Dear colleague,

A self-catalysed wire that keeps its contact angle has a steady radius if arsenic consumes indium faster than the beam delivers it directly to the droplet. As you lower the As flux towards that threshold, the radius diverges, and the time needed to reach it diverges as the square of the radius. I derive both statements below, follow each parameter to its limits, and work out numbers for a model InAs wire.

## Premises and the indium balance

1. The droplet is a spherical cap of liquid In, with volume $\Omega_L$ per atom, whose base is the top facet of radius $R$. The contact angle $\beta$, measured from that facet through the liquid, is constant.
2. The solid, with volume $\Omega_S$ per In–As pair, grows under the droplet and nowhere else. No In evaporates from the droplet.
3. The droplet stores no As. The net As current into it, capture minus evaporation, is $\pi R^2v_5/\Omega_S$ with a constant $v_5>0$. The wire length therefore obeys $dL/dt=v_5$.
4. The wire is isolated. The In beam carries a flux $I$ through a plane normal to itself and makes an angle $\alpha>0$ with the wire axis. The sidewall collects it as an unshadowed cylinder of radius $R$, which presupposes a small taper, $|dR/dL|\ll1$, and a small change of radius over the collecting length, $\min(L,\lambda)\,|dR/dL|\ll R$, with $\lambda$ the diffusion length defined below.

The cap has the volume

$$V=\frac{\pi}{3}fR^3,\qquad f=\frac{u(3+u^2)}{2},\qquad u=\tan\frac{\beta}{2}.$$

Its sphere has radius $R/\sin\beta$. For $\beta\ge\pi/2+\alpha$ the whole lit hemisphere lies above the facet, so the droplet catches $\pi R^2I/\sin^2\beta$ atoms per unit time. I write this current as $\pi R^2v_3/\Omega_S$.

The sidewall receives the flux $J=I\sin\alpha/\pi$, averaged around its circumference. Let its adatoms have diffusivity $D$ and desorb after a mean time $\tau_a$, and put $\lambda=\sqrt{D\tau_a}$. I take their density $n$ at distance $z$ below the droplet to be stationary, with an absorbing droplet and no exchange with the substrate:

$$Dn''-\frac{n}{\tau_a}+J=0,\qquad n(0)=0,\qquad n'(L)=0.$$

The solution is $n=J\tau_a\{1-\cosh[(L-z)/\lambda]/\cosh(L/\lambda)\}$, and the current into the droplet is $2\pi RDn'(0)=2\pi RJ\lambda\tanh(L/\lambda)$. Unless I say otherwise, $L\gg\lambda$ and the hyperbolic tangent is replaced by 1. This current is then $\pi R^2(C/R)/\Omega_S$, and the two supply coefficients are

$$v_3=\frac{\Omega_SI}{\sin^2\beta},\qquad C=\frac{2}{\pi}\,\Omega_SI\lambda\sin\alpha.$$

Each As atom takes one In atom into the solid. The In content $V/\Omega_L$ thus changes at the rate $(\pi R^2/\Omega_S)(v_3+C/R-v_5)$. Since $dV/dt=\pi fR^2\,dR/dt$,

$$\frac{dR}{dt}=\kappa\left(\frac{C}{R}-\Delta\right),\qquad \Delta=v_5-v_3,\qquad \kappa=\frac{\Omega_L}{f\,\Omega_S}.\tag{1}$$

For $v_5>v_3$ the right side vanishes at

$$R^*=\frac{C}{v_5-v_3}.\tag{2}$$

It is positive below $R^*$ and negative above, so every initial radius $R_0$ is drawn to $R^*$. For $v_5\le v_3$, equation (1) gives $d(R^2)/dt\ge2\kappa C$, and the droplet and the top of the wire widen without limit.

## Dimensional analysis

Equation (1) has two coefficients: $\kappa C$, an area per time, and $\kappa\Delta$, a velocity. Together with $R$, $R_0$ and $t$ they make five quantities in two dimensions, hence three dimensionless groups. For $\Delta\ne0$ the units of radius and time are

$$a=\frac{C}{|\Delta|},\qquad \tau=\frac{C}{\kappa\Delta^2}=\frac{a^2}{\kappa C}.$$

Above threshold $a=R^*$, so at fixed In supply $\tau\propto R^{*2}$. With $x=R/a$, $x_0=R_0/a$, $s=t/\tau$ and $\sigma$ the sign of $\Delta$, equation (1) becomes $dx/ds=1/x-\sigma$. Separation of variables gives

$$s=\sigma(x_0-x)-\ln\frac{1-\sigma x}{1-\sigma x_0}.\tag{3}$$

To display the dependence on the As flux, I introduce a rate ratio, a length and a time:

$$\rho=\frac{v_5}{v_3},\qquad \Lambda=\frac{C}{v_3}=\frac{2}{\pi}\lambda\sin\alpha\sin^2\beta,\qquad t_0=\frac{\Lambda}{\kappa v_3}.$$

Sidewall supply exceeds direct supply when $R<\Lambda$. The steady radius (for $\rho>1$), the time $\tau$ and the length $\ell=v_5\tau$ grown during that time are

$$R^*=\frac{\Lambda}{\rho-1},\qquad \tau=\frac{t_0}{(\rho-1)^2},\qquad \ell=\frac{\Lambda}{\kappa}\frac{\rho}{(\rho-1)^2}.\tag{4}$$

If you multiply $I$ and $v_5$ by the same factor, $\tau$ is divided by that factor, while $R^*$, $\ell$ and the shape of the wire stay the same.

## Large and small arsenic supply

For $\rho\gg1$, expansion of (4) gives

$$R^*\simeq\frac{\Lambda}{\rho}\left(1+\frac1\rho\right),\qquad \tau\simeq\frac{t_0}{\rho^2}\left(1+\frac2\rho\right),\qquad \ell\simeq\frac{\Lambda}{\kappa\rho}\left(1+\frac2\rho\right).$$

In the steady state the sidewall provides the fraction $1-1/\rho$ of the In. The crossover between a wire fed by diffusion and one fed by direct impingement therefore lies at $\rho=2$, where $R^*=\Lambda$.

For $\rho=1+\epsilon$ with $0<\epsilon\ll1$, we have $R^*=\Lambda/\epsilon$ and $\ell=(\Lambda/\kappa\epsilon^2)(1+\epsilon)$. The response to a change of As supply,

$$\frac{\partial\ln R^*}{\partial\ln v_5}=-\frac{\rho}{\rho-1},$$

grows in magnitude from 1 at large $\rho$ to $1/\epsilon+1$ near threshold.

At $\rho=1$, equation (1) integrates to

$$R_c(t)=\sqrt{R_0^2+2\kappa Ct}.$$

This starts as $R_0+\kappa Ct/R_0$ and ends as $\sqrt{2\kappa Ct}\,[1+R_0^2/(4\kappa Ct)]$, with the crossover at $t=R_0^2/(2\kappa C)$.

For $\rho<1$, equation (3) reads $x=s+x_0+\ln[(1+x)/(1+x_0)]$. One iteration at large $s$ gives

$$x=s+\ln s+x_0-\ln(1+x_0)+O\!\left(\frac{\ln s}{s}\right).$$

The linear term comes from the direct In surplus and the logarithm from the sidewall. The wire tends to a cone of slope $dR/dL=\kappa(1-\rho)/\rho$. This slope reaches 1 at $\rho=\kappa/(1+\kappa)$, so premise 4 confines the treatment to ratios well above that value.

## Short and long times, thin and thick seeds

**Thin seed, short time.** Write (1) as $d(R^2)/dt=2\kappa C-2\kappa\Delta R$ and insert $R_c$ in the last term. With $\kappa C\,dt=R_c\,dR_c$ the integral is elementary:

$$R=R_c-\frac{\Delta}{3C}\,\frac{R_c^3-R_0^3}{R_c}+O(\Delta^2).\tag{5}$$

The relative correction is less than $R_c/(3a)$ in magnitude, so it is small for $R_0\ll a$ and $t\ll\tau$. At a fixed growth time the radius passes smoothly through the threshold, although $R^*$ diverges there. For a run of duration $T$, the condition $T<\tau$ defines a window

$$|\rho-1|<\sqrt{t_0/T}.\tag{6}$$

Well inside it, thin seeds follow the same square-root law to leading order whether or not a steady radius exists.

**Long time above threshold.** With $y=x-1$ and $y_0=x_0-1$, equation (3) becomes $ye^y=\zeta$, where $\zeta=y_0e^{y_0-s}$. Because $y>-1$, the solution is the principal branch $W_0$ of the Lambert function:

$$\frac{R}{R^*}=1+W_0(\zeta)=1+\zeta-\zeta^2+O(\zeta^3).\tag{7}$$

The final approach is exponential, with decay time $\tau$ and decay length $\ell$ along the wire.

**Thick seed above threshold.** For $x_0\gg1$, and as long as $x_0-s\gg1$, iteration of (3) gives

$$x\simeq x_0-s+\ln\frac{x_0}{x_0-s}.$$

The radius shrinks at nearly the constant speed $\kappa\Delta$. The crossover to the exponential approach lies near $x=2$, which is reached at $s=x_0-2+\ln(x_0-1)$.

**Memory of the seed.** Let $S=\partial R/\partial R_0$ at fixed time. Differentiating (1) gives $dS/dt=-\kappa CS/R^2$, and differentiating (3) gives a closed form for $R_0\ne R^*$:

$$S=\exp\left(-\kappa C\int_0^t\frac{dt'}{R^2}\right)=\frac{R_0}{R}\,\frac{C-\Delta R}{C-\Delta R_0}.$$

Hence $S<1$ for either sign of $\Delta$. At long times $S$ falls as $e^{-t/\tau}$ above threshold and as $t^{-1/2}$ at threshold, and it levels off at $x_0/(1+x_0)$ below. A narrowing spread of radii among your wires would therefore not prove that a steady radius exists.

## Diffusion length and angles

A finite length multiplies $C$ by $\tanh(L/\lambda)$. This factor is $1-2e^{-2L/\lambda}$ to first order for $L\gg\lambda$, and $(L/\lambda)[1-L^2/(3\lambda^2)]$ for $L\ll\lambda$, with the crossover at $L\approx\lambda$. In the short regime the whole sidewall feeds the droplet, so the collecting area grows with the wire. To allow for the change of radius along it, I keep the small taper but replace the cylinder of premise 4 by the area $2\pi\int_0^LR\,dL'$. To leading order the balance then reads

$$\frac{dR}{dL}=\frac{\kappa}{\rho}\left(\frac{\Lambda}{\lambda R^2}\int_0^LR\,dL'-\rho+1\right).$$

No constant radius solves this equation, because the integral keeps growing. A cone $R=pL$, with sidewall area $\pi RL$, solves it for

$$p=\frac{\sqrt{\kappa^2(\rho-1)^2+2\rho\kappa\Lambda/\lambda}-\kappa(\rho-1)}{2\rho}.$$

Since $\Lambda/\lambda$ does not depend on $\lambda$, this widening cone remains a solution in the limit $\lambda\to\infty$, even for $\rho>1$. The steady radius (2) thus requires a wire that has outgrown its diffusion length.

At fixed $v_3$, $v_5$ and $C$, the contact angle drops out of $R^*$ and enters the time scale as $\tau\propto f$. For a flat cap $f=(3u/2)(1+u^2/3)$, and for a nearly complete sphere the same function reads $f=(u^3/2)(1+3/u^2)$. The two terms are equal at $\beta=2\pi/3$. If instead you hold $\rho$ and $\lambda$ fixed, within $\beta\ge\pi/2+\alpha$, then $R^*\propto\sin\alpha\sin^2\beta$, which vanishes linearly in $\alpha$ and quadratically in $\pi-\beta$.

## Numbers for a model InAs wire

I assume $\Omega_S$ = 0.055 nm³, $\Omega_L$ = 0.025 nm³, $\beta$ = 125° and $\lambda$ = 100 nm. These are round parameters of a model, and the results below belong to that model. Take an In flux of 2 nm⁻² s⁻¹ at $\alpha$ = 30°, a stem of radius $R_0$ = 15 nm and length 300 nm, and a run of $T$ = 120 min. On this stem $\tanh(L/\lambda)$ falls short of 1 by 0.49 %, and the shortfall decreases as the wire grows.

The coefficients are $v_3$ = 0.164 nm/s, $C$ = 3.50 nm²/s and $\kappa$ = 0.0707, which give $\Lambda$ = 21.4 nm and $t_0$ = 30.7 min. At threshold the square-root law takes over after 7.57 min. The table follows from (3), (4), (7) and the formulas for $R_c$ and $S$.

| $\rho$ | $R^*$ (nm) | $\tau$ (min) | $\ell$ (µm) | $R(T)$ (nm) | $S(T)$ |
|---|---|---|---|---|---|
| 0.8 | none | 767 | 6.04 | 73.7 | 0.30 |
| 1 | none | ∞ | ∞ | 61.6 | 0.24 |
| 1.1 | 214 | 3070 | 33.2 | 55.9 | 0.21 |
| 1.5 | 42.7 | 123 | 1.81 | 36.4 | 0.094 |
| 2 | 21.4 | 30.7 | 0.604 | 21.3 | 0.011 |
| 3 | 10.7 | 7.67 | 0.226 | 10.7 | 3.4 × 10⁻⁷ |

The taper decreases in magnitude during each of these runs. Its largest value is 0.14, at the start of the first row. In that row $\lambda|dR/dL|/R$ falls from 0.96 to 0.059, so the second condition of premise 4 is met only in the later part of the run. The table gives the results of the cylinder model taken over the whole run.

The window (6) has the half-width 0.51. Outside it, at $\rho$ = 2, the run ends within 0.45 % of $R^*$. Inside it, at $\rho$ = 1.1, the wire reaches the fraction 0.26 of $R^*$, and the threshold expansion (5) gives 55.7 nm against 55.9 nm from (7). To bring that wire to a fraction 0.9 of its steady radius, you would have to grow another 46.5 µm beyond the stem.

The radius reached in a finite run levels off towards threshold, while $R^*$ keeps rising as $1/(\rho-1)$. The figure shows this with (7) plotted against $\rho-1$ for the model wire, with $R_0$ = 15 nm and growth times of $T/4$, $T$ = 120 min and $4T$. The curve for $T$ leaves $R^*$ around the edge of the window (6) and tends to $R_c(T)$ = 61.6 nm, and a longer run follows $R^*$ closer to threshold.

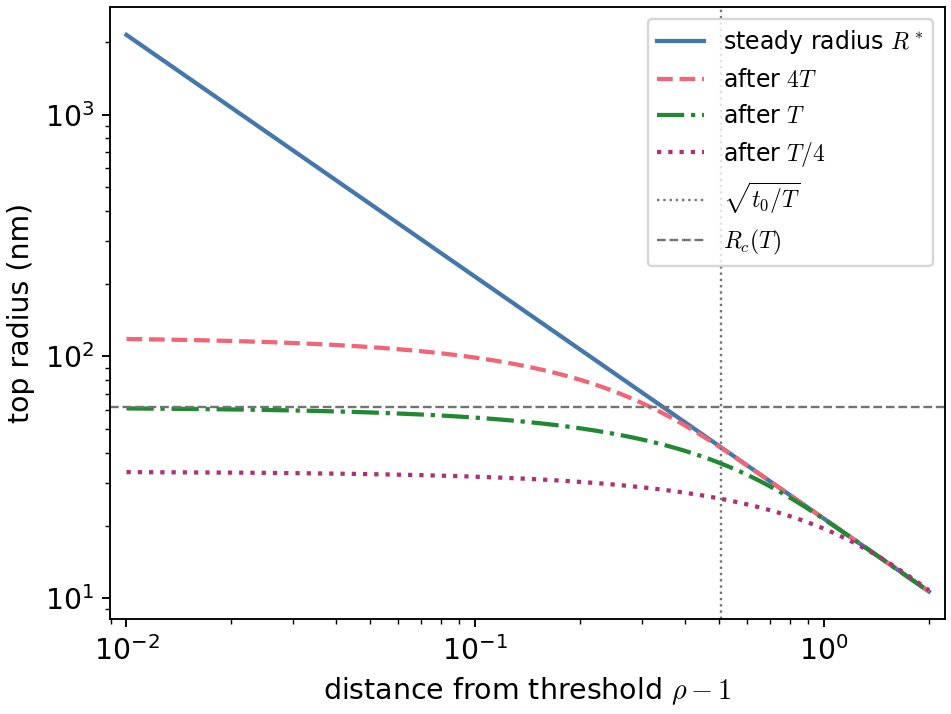

## What a wire of finite length shows

Eliminating $\rho$ from (4) gives $\ell=(R^*/\kappa)(1+R^*/\Lambda)$. If you can add a length $H$, the largest steady radius for which it covers at least one decay length is

$$R_H=\frac{\Lambda}{2}\left(\sqrt{1+\frac{4\kappa H}{\Lambda}}-1\right).$$

This is approximately $\kappa H(1-\kappa H/\Lambda)$ for $H\ll\Lambda/\kappa$ and $\sqrt{\kappa\Lambda H}-\Lambda/2$ for $H\gg\Lambda/\kappa$. In the model the crossover length $\Lambda/\kappa$ is 302 nm. For $H$ = 2.0 µm we get $R_H$ = 45.3 nm, so $\ell\le H$ above threshold requires $\rho\ge$ 1.47.

At lower As supply you can still obtain $R^*$ from the shape. By premise 2 the sidewall preserves the history of the top radius, and (1) divided by $v_5$ reads

$$\frac{dR}{dL}=\frac{\kappa\Lambda}{\rho}\,\frac1R-\frac{\kappa(\rho-1)}{\rho}.$$

The local taper is a linear function of $1/R$. Its intercept at $1/R=0$ is negative when a steady radius exists, and the line then crosses zero at $1/R^*$, even for a wire that stopped growing before it reached that radius.